# One tangent, two kinds of gap

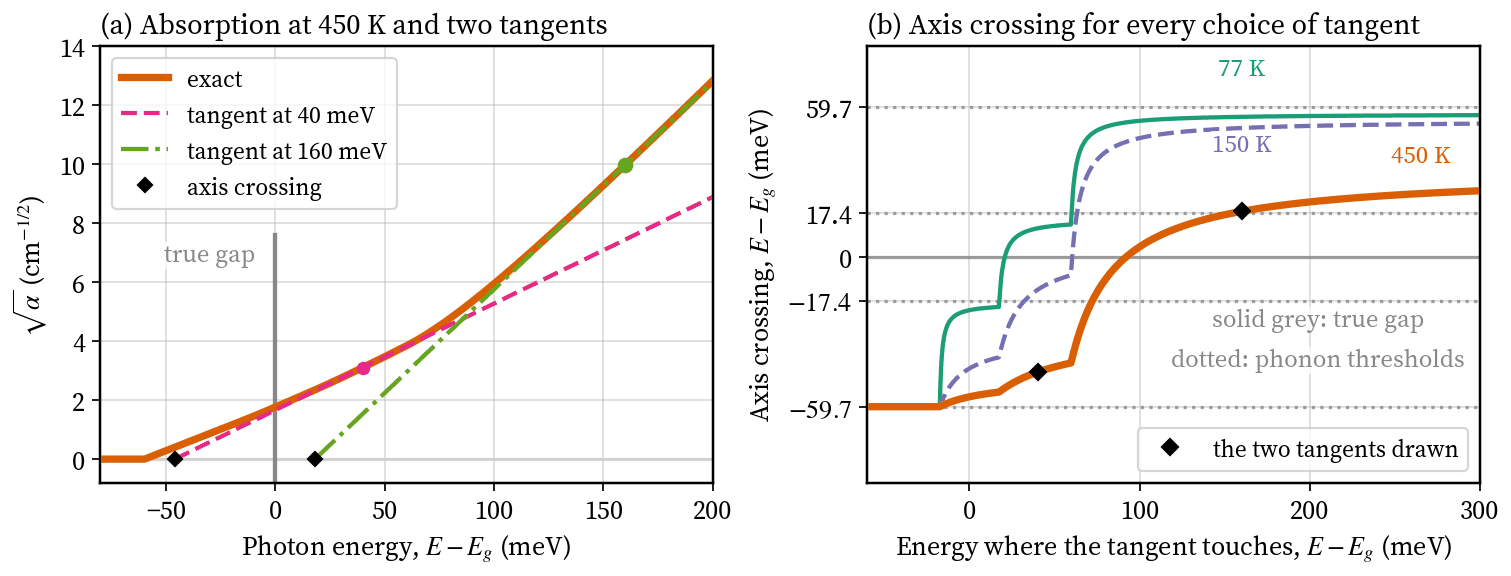

For an ideal direct gap, $\alpha^2$ (with $\alpha$ the absorption coefficient) rises linearly with photon energy $E$, apart from slowly varying factors. Extend the line to zero and you have the gap $E_g$. The point where you lay the ruler doesn't matter: drawn as in panel (b), the result would be a flat line at zero.

For an indirect gap the usual recipe changes only the power, plotting $\sqrt{\alpha}$ instead. The figure applies it to a model semiconductor with two phonons, of 59.7 and 17.4 meV. Excitons are left out, and the gap is held fixed as the temperature changes.

## What carries over

A single absorption process still gives a straight line and a single answer. The flat stretch at the left of panel (b) shows this: only absorption of the larger phonon is possible there, and every tangent finds its threshold exactly. That threshold lies one phonon energy below the gap.

## What changes

Each phonon opens two thresholds, $E_g-w$ when it is absorbed and $E_g+w$ when it is emitted, where $w$ is its energy. The square root now acts on a sum of parabolas, so it no longer straightens them all. In panel (a), both tangents follow the orange curve closely over tens of meV, yet their diamonds lie on opposite sides of the true gap.

Each crossing is a weighted mean of the thresholds already passed:

$$u_0=\frac{\sum_i c_i\,(u-u_i)\,u_i}{\sum_i c_i\,(u-u_i)}$$

Here $u$ is the energy where the tangent touches, $u_i$ are the thresholds and $c_i$ the strengths of the processes, with all energies measured from $E_g$. A newly opened process enters with zero weight and then gains influence, which produces the steps in panel (b).

The method therefore has two settings:

- **Touching point.** Follow the orange curve to the solid grey line. A tangent taken there returns the correct gap, but only because the weights happen to balance. The other two curves balance elsewhere.
- **Temperature.** Far above the gap, the weights approach $c_i$. For the larger phonon at 450 K, the mean thermal occupation is 0.273, so absorption and emission have weights 0.273 and 1.273. Alone, they would put the crossing at $59.7/(0.273+1.273)\approx 39$ meV. The weaker phonon lowers this limit to about 34 meV, towards which the orange curve is still climbing at the right edge. Cooling favours emission and pushes the crossing further from the gap.

The kinks offer a better handle than the heights. Compare their horizontal positions in the three curves: temperature leaves them in place. The first two belong to absorption and emission of the same phonon, so the gap is their midpoint. With real spectra, this requires data clean enough to resolve changes of slope in very weak absorption.

A run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
